# The Gor'kov impurity function and the Ginzburg–Landau parameters

Near the transition temperature, nonmagnetic impurities change the coherence length $\xi$, the penetration depth $\lambda$ and the ratio $\kappa=\lambda/\xi$ of an isotropic, weak-coupling BCS superconductor through a single function of the mean free path, the Gor'kov function $\chi$. We derive this function and use it to find where a model lead–indium alloy passes from type I to type II. At each prompt marked **Predict**, write down an answer before you read on.

## 1. Premises and conventions

We use SI units. The electron charge is $-e$ with $e>0$, the magnetic field is $\mathbf B=\nabla\times\mathbf A$, and $t=T/T_c$ is the reduced temperature. The symbols $\gamma$, $\zeta$ and $\psi$ denote Euler's constant, the Riemann zeta function and the digamma function.

1. The metal is a three-dimensional bulk with a spherical Fermi surface, Fermi speed $v_F$, wave number $k_F$ and energy $E_F$. Its density of states per spin and per volume is $N_0$.
2. Pairing is isotropic, spin-singlet and of weak-coupling BCS mean-field form. A dimensionless coupling $\Lambda$ acts up to a cutoff $E_c$, with $k_BT_c\ll E_c\ll E_F$.
3. The impurities are random and nonmagnetic. They scatter elastically and isotropically, in the Born approximation, with mean free time $\tau$ and mean free path $\ell=v_F\tau$, where $k_F\ell\gg1$. They leave $N_0$, $v_F$, $\Lambda$ and $E_c$ unchanged.
4. The field is static and acts on the orbital motion. Its coupling to the spins is left out.
5. From Section 4 on, $1-t\ll1$, and we keep the leading order in $1-t$.

Under premises 1–4 the superconductor obeys the Eilenberger equations, which are our starting point. Their unknowns are the gap function $\Delta(\mathbf r)$, an energy, and two dimensionless Green functions: the pair amplitude $f$ and the normal function $g$. Both depend on position, on the direction of the Fermi velocity $\mathbf v$ and on the Matsubara energy $\varepsilon_n=(2n+1)\pi k_BT$, with $n=0,1,2,\dots$ They satisfy

$$(2\varepsilon_n+\hbar\,\mathbf v\cdot\mathbf D)f=2\Delta g+\Gamma\,(g\langle f\rangle-f\langle g\rangle),\tag{1}$$

$$g^2+f\bar f=1,\qquad \bar f(\mathbf v)=f^*(-\mathbf v).\tag{2}$$

Here $\mathbf D=\nabla+2ie\mathbf A/\hbar$ and $\Gamma=\hbar/\tau$, and the root of (2) is the one with $g=1$ in the normal state. Angle brackets average over the directions of $\mathbf v$, so that $\langle\mathbf v\rangle=0$ and $\langle v_iv_j\rangle=v_F^2\delta_{ij}/3$. The gap and the current density follow from

$$\Delta=2\pi k_BT\,\Lambda\sum_{\varepsilon_n<E_c}\langle f\rangle,\tag{3}$$

$$\mathbf j=-4\pi eN_0k_BT\sum_n\operatorname{Im}\langle\mathbf v\,g\rangle.\tag{4}$$

> **Predict.** What is left of the scattering term in (1) after an average over directions?

Nothing is left, since the bracket becomes $\langle g\rangle\langle f\rangle-\langle f\rangle\langle g\rangle=0$. The averaged equation is

$$2\varepsilon_n\langle f\rangle+\hbar\langle\mathbf v\cdot\mathbf Df\rangle=2\Delta\langle g\rangle.\tag{5}$$

Scattering can therefore reach the gap equation only by way of the direction-dependent parts of the Green functions.

## 2. The uniform state

> **Predict.** With no field and a constant gap, do the impurities lower $T_c$?

Take $\mathbf A=0$ and a constant real $\Delta$. No direction is singled out, so $f$ and $g$ equal their averages and the scattering term vanishes. Equation (1) gives $\varepsilon_nf=\Delta g$, and (2) then gives

$$f=\frac{\Delta}{\sqrt{\varepsilon_n^2+\Delta^2}},\qquad g=\frac{\varepsilon_n}{\sqrt{\varepsilon_n^2+\Delta^2}}.\tag{6}$$

Neither function contains $\Gamma$. The uniform gap and $T_c$ are thus those of the pure metal, which is Anderson's theorem.

To find $T_c$, let $\Delta\to0$, so that $f\to\Delta/\varepsilon_n$. The sum in (3) has $M\simeq E_c/(2\pi k_BT)$ terms. With $\psi(1/2)=-\gamma-2\ln2$, and $\psi(M+1/2)\to\ln M$ for large $M$,

$$2\pi k_BT\sum_{\varepsilon_n<E_c}\frac1{\varepsilon_n}=\psi(M+\tfrac12)-\psi(\tfrac12)\to\ln\frac{2e^\gamma E_c}{\pi k_BT}.\tag{7}$$

In $e^\gamma$ and other exponentials, $e$ is the base of natural logarithms. By (3), expression (7) equals $1/\Lambda$ at $T=T_c$. At another temperature, $1/\Lambda$ is therefore expression (7) plus $\ln t$. Dividing (3) by $\Lambda$ and inserting this form of $1/\Lambda$ gives

$$\Delta\ln t=2\pi k_BT\sum_{n=0}^\infty\left(\langle f\rangle-\frac{\Delta}{\varepsilon_n}\right).\tag{8}$$

The subtraction cancels the $1/\varepsilon_n$ tail of $f$, so the sum converges and we have sent the cutoff to infinity.

## 3. Two reference lengths

The first reference length comes from the gap $\Delta_0$ at $T=0$. There $2\pi k_BT\sum_n$ becomes $\int d\varepsilon$, and (3) with (6) reads

$$\frac1\Lambda=\int_0^{E_c}\frac{d\varepsilon}{\sqrt{\varepsilon^2+\Delta_0^2}}\to\ln\frac{2E_c}{\Delta_0}.$$

Comparison with (7) at $T_c$ gives $\Delta_0=\pi e^{-\gamma}k_BT_c$. We define the BCS coherence length $\xi_0$ and a thermal length $\xi_T$ proportional to it:

$$\xi_0=\frac{\hbar v_F}{\pi\Delta_0},\qquad \xi_T=\frac{\hbar v_F}{2\pi k_BT_c}=\frac{\pi e^{-\gamma}}{2}\,\xi_0=0.882\,\xi_0.\tag{9}$$

The second reference length comes from the current in the pure metal. Set $\Gamma=0$ and take a small uniform $\mathbf A$ with a constant real $\Delta$. Then $\hbar\,\mathbf v\cdot\mathbf D=2ie\,\mathbf v\cdot\mathbf A$, so (6) still holds after the replacement $\varepsilon_n\to\varepsilon_n+ie\,\mathbf v\cdot\mathbf A$. The first-order change of $f$ averages to zero and leaves $\Delta$ unchanged. Differentiating $g$ gives, to first order,

$$\operatorname{Im}g=e\,\mathbf v\cdot\mathbf A\,\frac{\Delta^2}{(\varepsilon_n^2+\Delta^2)^{3/2}}.$$

At $T=0$ the last factor integrates to 1 over $0<\varepsilon<\infty$, and (4) becomes $\mathbf j=-\tfrac23e^2N_0v_F^2\mathbf A$. Writing this as $\mathbf j=-\mathbf A/[\mu_0\lambda_L^2(0)]$ defines the London depth of the pure metal:

$$\frac1{\lambda_L^2(0)}=\frac23\,\mu_0e^2N_0v_F^2.\tag{10}$$

By premise 3, $\xi_0$ and $\lambda_L(0)$ keep their values when impurities are added.

## 4. Expansion near the transition

Put $\delta=\sqrt{1-t}$. We count $\Delta$ as of order $\delta$, and each application of $\mathbf D$ as one more factor of $\delta$. Section 7 confirms this counting from the solution. Write $f=f_1+f_2+f_3+\dots$, where the index gives the order in $\delta$. By (2), $g=1-\tfrac12f\bar f+O(\delta^4)$, so $g=1+g_2+g_3+\dots$ has no first-order term.

The left side of (8) is of order $\delta^3$. We therefore need $\langle f\rangle$ through third order.

**First order.** Equation (1) reads

$$2\varepsilon_nf_1=2\Delta+\Gamma(\langle f_1\rangle-f_1).$$

Its average gives $\langle f_1\rangle=\Delta/\varepsilon_n$. Subtracting the average leaves $(2\varepsilon_n+\Gamma)(f_1-\langle f_1\rangle)=0$, so $f_1$ is isotropic:

$$f_1=\frac{\Delta}{\varepsilon_n},\qquad g_2=-\frac{|\Delta|^2}{2\varepsilon_n^2}.\tag{11}$$

> **Predict.** The next term is driven by $\mathbf v\cdot\mathbf D\Delta$. Is it even or odd in $\mathbf v$, and where will $\Gamma$ stand in it?

**Second order.** The terms of order $\delta^2$ in (1) are

$$2\varepsilon_nf_2+\hbar\,\mathbf v\cdot\mathbf Df_1=\Gamma(\langle f_2\rangle-f_2).$$

Because $f_1$ is isotropic and $\langle\mathbf v\rangle=0$, the average gives $\langle f_2\rangle=0$. The scattering term reduces to $-\Gamma f_2$, and

$$f_2=-\frac{\hbar\,\mathbf v\cdot\mathbf D\Delta}{\varepsilon_n(2\varepsilon_n+\Gamma)}.\tag{12}$$

This term is odd in $\mathbf v$. Scattering reduces it by the factor $2\varepsilon_n/(2\varepsilon_n+\Gamma)$.

> **Predict.** Will $\langle f_3\rangle$ contain the denominator $2\varepsilon_n+\Gamma$ once or twice? Will its term cubic in $\Delta$ contain it at all?

**Third order.** Since we need the average, we can use (5), which has no scattering term:

$$2\varepsilon_n\langle f_3\rangle+\hbar\langle\mathbf v\cdot\mathbf Df_2\rangle=2\Delta g_2.$$

Insert (11) and (12), and use $\langle(\mathbf v\cdot\mathbf D)^2\rangle=v_F^2\mathbf D^2/3$. This identity holds although the components of $\mathbf D$ do not commute in a field, because $\langle v_iv_j\rangle$ is diagonal. The result is

$$\langle f_3\rangle=\frac{\hbar^2v_F^2\,\mathbf D^2\Delta}{6\varepsilon_n^2(2\varepsilon_n+\Gamma)}-\frac{|\Delta|^2\Delta}{2\varepsilon_n^3}.\tag{13}$$

The denominator appears once, inherited from $f_2$. The cubic term is independent of scattering.

**A check on the gradient term.** For $\mathbf A=0$ and an infinitesimal $\Delta\propto e^{i\mathbf q\cdot\mathbf r}$, we can solve (1) without expanding in gradients. Put $g=1$, $W=2\varepsilon_n+\Gamma$ and $Q=\hbar v_Fq$, and let $\mu$ be the cosine of the angle between $\mathbf v$ and $\mathbf q$. Then

$$f=\frac{2\Delta+\Gamma\langle f\rangle}{W+iQ\mu},\qquad J\equiv\frac12\int_{-1}^1\frac{d\mu}{W+iQ\mu}=\frac1Q\arctan\frac QW.$$

Averaging the first equation and solving for the average gives $\langle f\rangle=2\Delta/(J^{-1}-\Gamma)$. Since $J^{-1}=W+Q^2/(3W)+\dots$,

$$\langle f\rangle=\frac{\Delta}{\varepsilon_n}-\frac{Q^2\Delta}{6\varepsilon_n^2W}+\dots$$

This agrees with (11) and (13) when $\mathbf D^2$ is replaced by $-q^2$.

## 5. The Ginzburg–Landau equation and the function χ

Insert the expansion into (8). The term $f_1$ cancels the subtraction and $f_2$ averages to zero, so $\langle f_3\rangle$ remains. At order $\delta^3$ we may put $\ln t=-(1-t)$ on the left and $T=T_c$ on the right. We obtain the Ginzburg–Landau equation

$$(1-t)\Delta-b|\Delta|^2\Delta+K\,\mathbf D^2\Delta=0,\tag{14}$$

whose coefficients, with $\varepsilon_n$ now taken at $T_c$, are

$$b=\pi k_BT_c\sum_n\frac1{\varepsilon_n^3},\qquad K=\frac{\pi k_BT_c\hbar^2v_F^2}{3}\sum_n\frac1{\varepsilon_n^2(2\varepsilon_n+\Gamma)}.\tag{15}$$

> **Predict.** Factor $2\pi k_BT_c$ out of $2\varepsilon_n+\Gamma$. Which ratio of lengths measures the strength of the scattering?

We have $2\varepsilon_n+\Gamma=2\pi k_BT_c(2n+1+\rho)$, with

$$\rho=\frac{\hbar v_F}{2\pi k_BT_c\,\ell}=\frac{\xi_T}{\ell}=0.882\,\frac{\xi_0}{\ell}.\tag{16}$$

Removing the even integers from the series for $\zeta(s)$ gives $\sum_n(2n+1)^{-s}=(1-2^{-s})\zeta(s)$. This equals $7\zeta(3)/8$ for $s=3$ and $\pi^2/8$ for $s=2$. The **Gor'kov function** is the sum in $K$ divided by its value in the pure metal:

$$\boxed{\chi(\rho)=\frac{8}{7\zeta(3)}\sum_{n=0}^\infty\frac1{(2n+1)^2(2n+1+\rho)}}\tag{17}$$

In terms of it, (15) becomes

$$b=\frac{7\zeta(3)}{8\pi^2k_B^2T_c^2},\qquad K=\frac{b\,\hbar^2v_F^2}{6}\,\chi=\frac{7\zeta(3)}{12}\,\xi_T^2\,\chi.\tag{18}$$

> **Predict.** How does $\chi$ fall off at large $\rho$, where the mean free path is much shorter than $\xi_0$?

Each term of (17) decreases as $\rho$ grows, so $\chi$ falls monotonically from $\chi(0)=1$. For $m=2n+1\ge1$ and $\rho>0$ we have $\rho<m+\rho\le m(1+\rho)$. Using these inequalities term by term gives

$$\frac1{1+\rho}\le\chi(\rho)<\frac{\pi^2}{7\zeta(3)\,\rho}.\tag{19}$$

A closed form follows from the partial fractions

$$\frac1{m^2(m+\rho)}=\frac1{\rho m^2}-\frac1{\rho^2}\left(\frac1m-\frac1{m+\rho}\right).$$

The first term sums to $\pi^2/(8\rho)$. The bracket is summed with the digamma series $\sum_n[(n+y)^{-1}-(n+z)^{-1}]=\psi(z)-\psi(y)$, taking $y=1/2$ and $z=(1+\rho)/2$. Hence

$$\chi(\rho)=\frac{8}{7\zeta(3)}\left[\frac{\pi^2}{8\rho}-\frac{\psi\left(\frac{1+\rho}{2}\right)-\psi\left(\frac12\right)}{2\rho^2}\right].\tag{20}$$

Since $\psi(z)$ grows as $\ln z$, the ratio of the second term to the first vanishes as $(\ln\rho)/\rho$. In the dirty limit $\rho\to\infty$, the function therefore approaches the upper bound in (19):

$$\chi\to\frac{\pi^2}{7\zeta(3)\,\rho}=1.33\,\frac{\ell}{\xi_0}.\tag{21}$$

## 6. The supercurrent

> **Predict.** Does the current need a second impurity function, or does the sum in $K$ return?

The isotropic terms of $g$ drop out of (4), so the leading contribution comes from $g_3$. Because $f_1$ is even and $f_2$ is odd in $\mathbf v$, the definition in (2) gives $\bar f=f_1^*-f_2^*+\dots$ The third-order part of $f\bar f$ is then $f_1^*f_2-f_1f_2^*=2i\operatorname{Im}(f_1^*f_2)$. With (11) and (12),

$$g_3=-i\operatorname{Im}(f_1^*f_2)=\frac{i\hbar\,\mathbf v\cdot\operatorname{Im}(\Delta^*\mathbf D\Delta)}{\varepsilon_n^2(2\varepsilon_n+\Gamma)}.$$

In (4) the angular average supplies $v_F^2/3$, and the remaining sum is the one in (15). Therefore

$$\mathbf j=-\frac{4eN_0K}{\hbar}\operatorname{Im}(\Delta^*\mathbf D\Delta).\tag{22}$$

The same coefficient $K$ governs both the spatial variation of the gap and the current.

Equation (14), and Ampère's law $\nabla\times\mathbf B=\mu_0\mathbf j$ with the current (22), are the stationarity conditions of the free energy

$$F=\int d^3r\left\{N_0\left[-(1-t)|\Delta|^2+\frac b2|\Delta|^4+K|\mathbf D\Delta|^2\right]+\frac{B^2}{2\mu_0}\right\},\tag{23}$$

measured from the normal state in zero field. Varying $\Delta^*$ and integrating by parts gives (14). A small change $\mathbf a$ of the vector potential changes $|\mathbf D\Delta|^2$ by $(4e/\hbar)\,\mathbf a\cdot\operatorname{Im}(\Delta^*\mathbf D\Delta)$, which reproduces (22). This second condition fixes the prefactor of the square bracket as $N_0$.

## 7. The two lengths and their ratio

> **Predict.** Scattering lowers $K$ and leaves $b$ unchanged. Does $\xi$ grow or shrink? What happens to $\lambda$, and which power of $\chi$ enters $\kappa$?

**Coherence length.** The uniform solution of (14) is $\Delta_\infty^2=(1-t)/b$. With $u=\Delta/\Delta_\infty$, the equation becomes $\xi^2\mathbf D^2u+u-|u|^2u=0$, which defines $\xi^2=K/(1-t)$. By (18) and (9),

$$\boxed{\xi=\pi e^{-\gamma}\sqrt{\frac{7\zeta(3)}{48}}\;\xi_0\sqrt{\frac{\chi}{1-t}}=0.739\,\xi_0\sqrt{\frac{\chi}{1-t}}}\tag{24}$$

**Penetration depth.** Take a weak field in the gauge $\nabla\cdot\mathbf A=0$. Then $\mathbf D^2\Delta_\infty$ is of second order in $\mathbf A$, so the real constant $\Delta_\infty$ solves (14) to first order. Equation (22) becomes $\mathbf j=-\mathbf A/(\mu_0\lambda^2)$, and the curl of Ampère's law gives $\nabla^2\mathbf B=\mathbf B/\lambda^2$, with

$$\frac1{\lambda^2}=\frac{8\mu_0e^2N_0K(1-t)}{\hbar^2b}=\frac43\,\mu_0e^2N_0v_F^2\,\chi\,(1-t).\tag{25}$$

The second form uses (18). Comparison with (10) gives

$$\lambda=\frac{\lambda_L(0)}{\sqrt{2\chi(1-t)}}.\tag{26}$$

Thus $\Delta_\infty$ is proportional to $\delta$ and both lengths to $1/\delta$, as the counting of Section 4 required.

**Their ratio.** Scattering shortens $\xi$ by the factor $\sqrt\chi$ and lengthens $\lambda$ by its inverse. The temperature cancels in the ratio:

$$\boxed{\kappa=\frac{e^\gamma}{\pi}\sqrt{\frac{24}{7\zeta(3)}}\;\frac{\lambda_L(0)}{\xi_0\chi}=0.957\,\frac{\lambda_L(0)}{\xi_0\chi}}\tag{27}$$

We write this as $\kappa=\kappa_0/\chi$, where $\kappa_0$ is the value for the pure metal.

> **Predict.** Insert the dirty limit (21). Does $\xi_0$ survive in $\xi$? Does it survive in $\kappa$?

With $\rho=\xi_T/\ell$, equations (18) and (21) give $K\to\pi^2\xi_T\ell/12$. Using (9),

$$\xi\to\sqrt{\frac{\pi^3e^{-\gamma}}{24}}\sqrt{\frac{\xi_0\ell}{1-t}}=0.852\sqrt{\frac{\xi_0\ell}{1-t}}.\tag{28}$$

In (27) the product $\xi_0\chi$ tends to $2\pi e^\gamma\ell/[7\zeta(3)]$, so $\xi_0$ cancels:

$$\kappa\to\frac{\sqrt{42\,\zeta(3)}}{\pi^2}\,\frac{\lambda_L(0)}{\ell}=0.720\,\frac{\lambda_L(0)}{\ell}.\tag{29}$$

Equations (24)–(27) hold under premises 1–5 for any $\rho$, provided $t$ is close enough to 1 that $\lambda\gg\xi_T/(1+\rho)$. This condition enters through the local current (22): in (12) a gradient comes with the length $\hbar v_F/(2\varepsilon_n+\Gamma)\le\xi_T/(1+\rho)$, and the expansion takes the field to vary slowly over that length. Equations (28) and (29) need $\rho\gg1$ in addition, with $k_F\ell\gg1$ maintained. By (19), the right side of (29) lies below the full $\kappa$ at every finite $\rho$.

## 8. The boundary between type I and type II

> **Predict.** One critical field is set by the condensation energy, the other by the instability of the normal state. Which of them responds to the impurities?

For the uniform solution, the square bracket in (23) equals $-(1-t)^2/(2b)$. The thermodynamic critical field $B_c$ is defined by equating the condensation energy per volume to $B_c^2/(2\mu_0)$, so

$$B_c=(1-t)\sqrt{\frac{\mu_0N_0}{b}}=\frac{\hbar}{2\sqrt2\,e\lambda\xi}.\tag{30}$$

The second form follows on multiplying (25) by $1/\xi^2=(1-t)/K$. The first form contains no $\ell$, so $B_c$ is independent of scattering.

The upper critical field $B_{c2}$ is the largest uniform field in which the linearised equation $-\mathbf D^2u=u/\xi^2$ has a bounded nonzero solution. Choose $\mathbf A=(0,Bx,0)$. For a plane wave along $y$ and $z$, the operator $-\mathbf D^2$ is a harmonic oscillator in $x$ plus the square of the wave number along $z$. Its lowest eigenvalue is $2eB/\hbar$, with an eigenfunction $u=\exp(-eBx^2/\hbar)$. Equating this eigenvalue to $1/\xi^2$ and using (30) gives

$$B_{c2}=\frac{\hbar}{2e\xi^2}=\sqrt2\,\kappa B_c.\tag{31}$$

Thus $B_{c2}$ rises as $1/\chi$. We call the superconductor type II if $B_{c2}>B_c$, so that in a falling field the normal state becomes unstable before the field-free uniform state is favoured. We call it type I if $B_{c2}<B_c$. The boundary is $\kappa=1/\sqrt2=0.707$, which by (27) means

$$\chi(\rho_*)=\sqrt2\,\kappa_0.\tag{32}$$

Because $\chi$ falls continuously and monotonically from 1 to 0, a host with $\kappa_0<1/\sqrt2$ crosses this boundary at one mean free path, $\ell_*=\xi_T/\rho_*$.

## 9. Illustration: a model lead–indium alloy

Consider a model of a Pb–In alloy that obeys premises 1–5, with a host standing for lead and a nonmagnetic solute standing for indium. For the host we assume the round values $T_c$ = 7 K, $v_F$ = 5 × 10⁵ m/s and $\lambda_L(0)$ = 40 nm. We treat the solute as dilute, with its atoms scattering independently, so the scattering rate is proportional to its atomic fraction $c$. Then $\ell=\ell_1/c$, and we assume $\ell_1$ = 2 nm. All the results below belong to this model and are not data for the real alloy.

Equation (9) gives $\xi_0$ = 98.5 nm and $\xi_T$ = 86.8 nm. Equation (27) gives $\kappa_0$ = 0.389, so the pure host is type I. By (32), the crossing needs $\chi$ = 0.550.

> **Predict.** Use the two bounds in (19) to bracket $\rho_*$. Will the dirty-limit formula (29) place the crossing at too much solute or too little?

The bounds put $\rho_*$ between 0.818 and 2.13. Solving (32) with the closed form (20) gives $\rho_*$ = 0.863. The crossing therefore lies at $\ell_*$ = 101 nm, or at a solute content $c_*$ of 1.99 atomic percent.

The table follows the model through the crossing, with the lengths evaluated at $t$ = 0.999. At this temperature (30) gives $B_c$ = 0.113 mT for every row.

| $c$ (at.%) | $\rho$ | $\chi$ | $\xi$ (nm) | $\lambda$ (nm) | $\kappa$ | $B_{c2}$ (mT) | Type |
|---|---|---|---|---|---|---|---|
| 0 | 0 | 1 | 2300 | 894 | 0.389 | 0.0622 | I |
| 1 | 0.434 | 0.707 | 1930 | 1060 | 0.550 | 0.0881 | I |
| 1.99 | 0.863 | 0.550 | 1710 | 1210 | 0.707 | 0.113 | boundary |
| 4 | 1.74 | 0.381 | 1420 | 1450 | 1.02 | 0.163 | II |
| 8 | 3.47 | 0.238 | 1120 | 1830 | 1.63 | 0.261 | II |

Setting the dirty-limit expression (29) equal to $1/\sqrt2$ would put the crossing at $\ell$ = 40.7 nm, or 4.91 atomic percent, more than twice the solute content found above. That expression lies below the full $\kappa$ and so reaches the boundary too late. The model alloy becomes type II at $\rho_*<1$, where the condition $\rho\gg1$ for (29) is not met and the crossing is fixed by the full function (17).

The full curve $\kappa=\kappa_0/\chi$ starts from $\kappa_0$ = 0.389 in the pure host, whereas the dirty-limit line (29) starts from zero and stays below it. The figure shows both against the solute content $c$, with $\xi_0$ = 98.5 nm, $\lambda_L(0)$ = 40 nm and $\ell_1$ = 2 nm held fixed. The full curve enters the type II region above $\kappa=1/\sqrt2$ at 1.99 atomic percent and the line only at 4.91 atomic percent, so between the two vertical marks (29) assigns the alloy the wrong type.

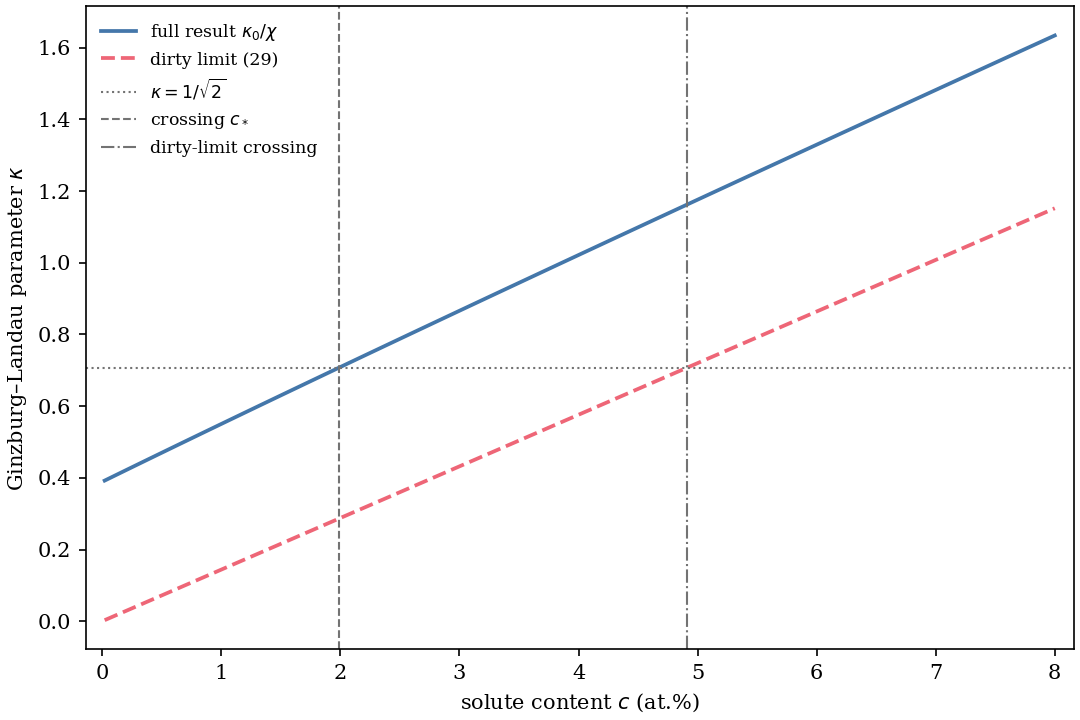

